\section*{Precursor utilisation against uniformity on a static susceptor}

\textbf{Question.} I am modelling silicon epitaxy from SiHCl$_3$ at 1100 $^\circ$C in a horizontal reactor, with several rows of wafers on a susceptor that does not rotate. The growth rate falls from the inlet end to the outlet end. If I slow the gas to consume more of the precursor, how much uniformity do I lose? Is there a relation between the two that does not require me to know the rate coefficient?

\medskip
\textbf{Answer.} Yes. If the growth rate is a constant multiple of the flow-averaged precursor concentration, then
\begin{equation}
\frac{G(L)}{G(0)}=1-\eta ,
\end{equation}
where $G(0)$ and $G(L)$ are the growth rates at the inlet and outlet ends of the susceptor and $\eta$ is the fraction of the entering precursor consumed between them. The derivation follows.

\subsection*{Premises and conventions}

Let $x$ run along the flow from $0$ to $L$, and let $y$ run upward from the susceptor at $y=0$ to the ceiling at $y=H$. Concentrations $c$ are in moles per volume at the gas temperature. The premises are these.

\begin{enumerate}
\item The state is steady, nothing varies across the width, and the gas temperature is uniform. The precursor is so dilute that its reaction leaves the flow unchanged.
\item The velocity is $u(y)=U\,g(\zeta)$, with $\zeta=y/H$, $g>0$ inside the channel and $\int_0^1 g\,d\zeta=1$. Thus $U$ is the mean speed.
\item Precursor moves along $x$ by flow and along $y$ by diffusion with constant coefficient $D$. Diffusion along $x$ is left out.
\item The ceiling neither absorbs nor releases precursor, and no precursor reacts in the gas. At the susceptor the overall step SiHCl$_3$ + H$_2$ $\to$ Si + 3HCl is irreversible and first order, with rate $k_s c(x,0)$ per area. Wafers and bare susceptor share the same $k_s>0$.
\item The concentration profile entering at $x=0$ has the shape of the lowest transverse mode, defined in step 2.
\end{enumerate}

The concentration that counts precursor carried by the stream is the flow-weighted mean
\begin{equation}
c_m(x)=\frac{1}{UH}\int_0^H u(y)\,c(x,y)\,dy .
\end{equation}
The stream carries $UHc_m$ moles of precursor per time and per unit width.

\subsection*{Step 1: balance over the channel height}

Premises 1 to 4 give the transport equation
\begin{equation}
u(y)\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2}.
\end{equation}
Integrate it from $y=0$ to $y=H$. The gradient vanishes at the ceiling, and the flux into the susceptor is $J=D\,\partial c/\partial y|_{y=0}=k_s c(x,0)$. Hence
\begin{equation}
UH\,\frac{dc_m}{dx}=-J(x).
\end{equation}
What the stream loses, the susceptor receives.

\subsection*{Step 2: why the effective coefficient is constant}

To close the balance, $J$ must be expressed through $c_m$. Try a profile of fixed shape,
\begin{equation}
c(x,y)=A\,\varphi(\zeta)\,e^{-\kappa x}.
\end{equation}
Inserting it in the transport equation and in the two wall conditions gives
\begin{equation}
\varphi''+\mu\,g\,\varphi=0,\qquad
\varphi'(0)=B\,\varphi(0),\qquad \varphi'(1)=0,
\end{equation}
with
\begin{equation}
\mu=\frac{\kappa UH^2}{D},\qquad B=\frac{k_sH}{D}.
\end{equation}
This is a Sturm--Liouville problem. Its smallest eigenvalue $\mu$ is positive, and the matching $\varphi$ can be chosen positive throughout the channel. That is the lowest mode of premise 5.

Integrating the equation for $\varphi$ over $\zeta$ from 0 to 1 gives
\begin{equation}
\varphi'(0)=\mu\int_0^1 g\,\varphi\,d\zeta .
\end{equation}
The flux is $J=(D/H)A\varphi'(0)e^{-\kappa x}$, and the mean concentration is $c_m=Ae^{-\kappa x}\int_0^1 g\varphi\,d\zeta$. Their ratio is therefore
\begin{equation}
k\equiv\frac{J}{c_m}=\frac{\mu D}{H},
\qquad\text{so that}\qquad \kappa=\frac{k}{UH}.
\end{equation}
The eigenvalue $\mu$ depends on $g$ and $B$. For a fixed profile shape, $D$, $H$ and $k_s$, the effective coefficient $k$ thus depends neither on $x$ nor on $U$.

A flat velocity profile, $g=1$, gives an explicit case:
\begin{equation}
\varphi=\cos[\lambda(1-\zeta)],\qquad
\lambda\tan\lambda=\frac{k_sH}{D},\qquad
k=\frac{D\lambda^2}{H},
\end{equation}
with $0<\lambda<\pi/2$. Surface reaction and diffusion across the channel both enter $k$.

\subsection*{Step 3: growth rate along the susceptor}

With $J=kc_m$, the balance becomes
\begin{equation}
\frac{dc_m}{dx}=-\frac{k}{UH}\,c_m,
\qquad
c_m(x)=c_0\,e^{-kx/(UH)},
\end{equation}
where $c_0=c_m(0)$. Each mole of precursor consumed adds one mole of silicon to the film. If the film contains $n_s$ moles of silicon per volume, its thickness grows at the rate $G=J/n_s=kc_m/n_s$. Therefore
\begin{equation}
G(x)=G(0)\,e^{-kx/(UH)},\qquad G(0)=\frac{k c_0}{n_s}.
\end{equation}
Since the susceptor is static, each point of a wafer keeps its $x$, and film thickness after a run of steady growth is proportional to this $G(x)$.

\subsection*{Step 4: utilisation}

The fraction consumed is the amount entering minus the amount leaving, divided by the amount entering:
\begin{equation}
\eta=\frac{UHc_0-UHc_m(L)}{UHc_0}
=1-e^{-\Lambda},\qquad \Lambda=\frac{kL}{UH}.
\end{equation}
The growth law at $x=L$ gives $G(L)/G(0)=e^{-\Lambda}$, and hence
\begin{equation}
\boxed{\;\frac{G(L)}{G(0)}=1-\eta\;}
\end{equation}
The rate coefficient has dropped out.

The film gives the same count. The silicon deposited per time and width is
\begin{equation}
n_s\int_0^L G\,dx
=kc_0\int_0^L e^{-kx/(UH)}dx
=UHc_0\,(1-e^{-\Lambda})=\eta\,UHc_0 .
\end{equation}

\subsection*{Step 5: other measures of uniformity}

The mean growth rate over the length of the susceptor is
\begin{equation}
\bar G=\frac1L\int_0^L G\,dx=G(0)\,\frac{\eta}{\Lambda}.
\end{equation}
Since $G(0)-G(L)=\eta\,G(0)$, the full range divided by the mean is
\begin{equation}
\frac{G(0)-G(L)}{\bar G}=\Lambda=-\ln(1-\eta).
\end{equation}
If nonuniformity is instead defined as the difference of the extremes over their sum, then
\begin{equation}
s=\frac{G(0)-G(L)}{G(0)+G(L)}=\frac{\eta}{2-\eta},
\qquad
\eta=\frac{2s}{1+s}.
\end{equation}
The last form turns a tolerance $s$ directly into the largest utilisation that meets it.

For wafers, let the centres of neighbouring rows be a distance $p$ apart. Moving a wafer downstream by $p$ multiplies $G$ at each of its points by $e^{-kp/(UH)}$, and so multiplies its area average by the same factor, whatever the wafer's shape. For $N$ rows with $p=L/N$, the averages on the last and first rows obey
\begin{equation}
\frac{\bar G_N}{\bar G_1}=(1-\eta)^{(N-1)/N}.
\end{equation}
Across one wafer of diameter $d$, the ratio of the downstream edge to the upstream edge is $(1-\eta)^{d/L}$.

\subsection*{Step 6: what changing the flow does}

Keep $k$, $H$, $L$ and $c_0$ fixed and vary $U$. Then
\begin{equation}
\frac{d\eta}{dU}=-\frac{\Lambda}{U}e^{-\Lambda},\qquad
\frac{d}{dU}\,\frac{G(L)}{G(0)}=+\frac{\Lambda}{U}e^{-\Lambda}.
\end{equation}
Faster flow raises the growth ratio by exactly the amount by which it lowers utilisation. The mean rate also rises, because $\bar G/G(0)=(1-e^{-\Lambda})/\Lambda$ has the derivative
\begin{equation}
\frac{d}{d\Lambda}\,\frac{1-e^{-\Lambda}}{\Lambda}
=\frac{(1+\Lambda)e^{-\Lambda}-1}{\Lambda^2}<0,
\end{equation}
where the sign follows from $e^{\Lambda}>1+\Lambda$ for $\Lambda>0$, and $\Lambda$ falls as $U$ rises.

Changing $H$, $L$ or $k$ moves the reactor along the same line, $G(L)/G(0)+\eta=1$, as long as the premises hold.

\subsection*{Numerical illustration}

Take a model reactor at 1100 $^\circ$C, or 1373.15 K, and a pressure of 100 kPa. The channel height is 4 cm, the susceptor length 60 cm and the mean speed 40 cm/s at the gas temperature. Three rows of wafers of diameter 15 cm have a pitch of 20 cm, with the first centre half a pitch from the inlet end. The flow-weighted SiHCl$_3$ mole fraction at the inlet is 0.01. Two parameters are assumed: $k=$ 2 cm/s and a film density $n_s=$ 0.08 mol/cm$^3$. The growth rates below are therefore those of the model.

For an ideal gas, the inlet concentration is the mole fraction times $P/(RT)$, which gives $c_0=$ 0.0876 mol/m$^3$. The results are:

\begin{center}
\begin{tabular}{ll}
$\Lambda=kL/(UH)$ & 0.750 \\
utilisation $\eta$ & 0.528 \\
$G(L)/G(0)$ & 0.472 \\
$G(0)$ & 21.9 nm/s \\
$G(L)$ & 10.3 nm/s \\
mean rate $\bar G$ & 15.4 nm/s \\
nonuniformity $s$ & 0.358 \\
last row / first row, wafer averages & 0.607 \\
downstream edge / upstream edge, one wafer & 0.829
\end{tabular}
\end{center}

Now require that the growth rate fall by no more than a fraction 0.2 from end to end. The boxed relation caps utilisation at the same fraction, 0.2. Solving $\eta=1-e^{-kL/(UH)}$ for the speed gives
\begin{equation}
U=\frac{kL}{H\,\ln[1/(1-\eta)]},
\end{equation}
which is 134 cm/s at the cap. With the same inlet concentration and the same $k$, the precursor feed rises by a factor of 3.36, while the mean growth rate rises by a factor of 1.27. The precursor supplied per mole of silicon deposited, $1/\eta$, goes from 1.90 mol to 5 mol. That increase is the price of the flatter growth profile.

How much uniformity is lost when the gas is slowed to consume more precursor? The figure shows the utilisation $\eta$ and the growth ratio $G(L)/G(0)$ against the mean speed $U$, with $k=$ 2 cm/s, $H=$ 4 cm and $L=$ 60 cm held fixed; the vertical lines mark the original speed of 40 cm/s and the 134 cm/s needed at the cap. At every speed the two curves add up to one, so each gain in utilisation is an equal loss in the growth ratio, and towards high speed both curves flatten.

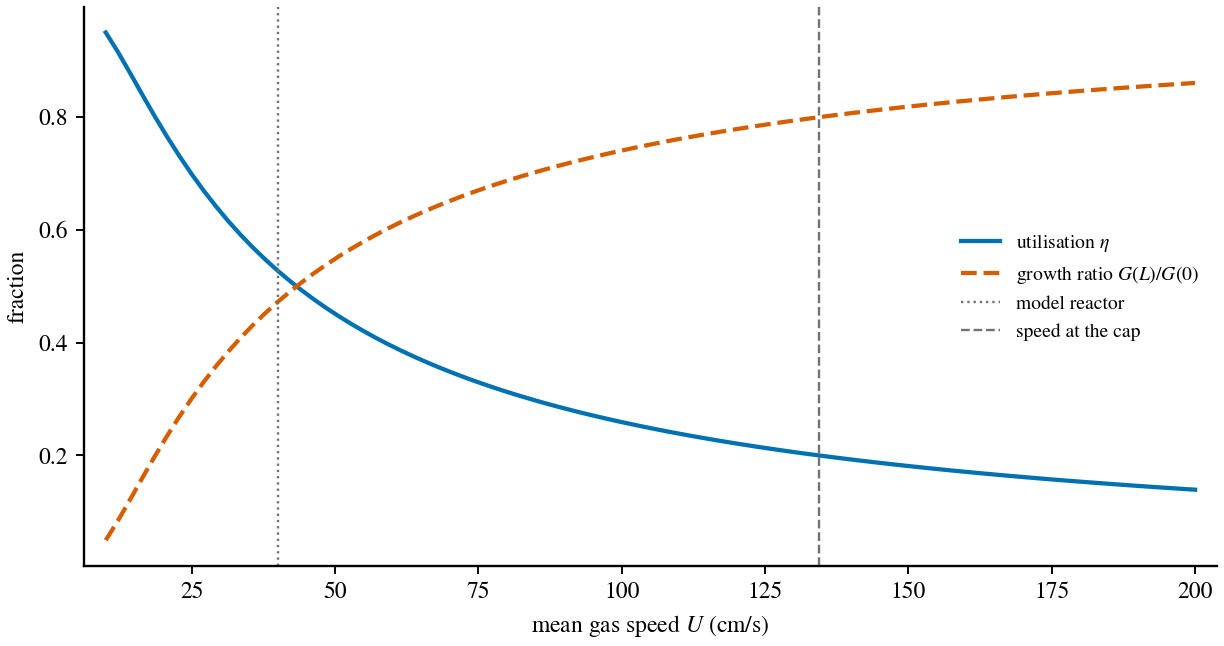

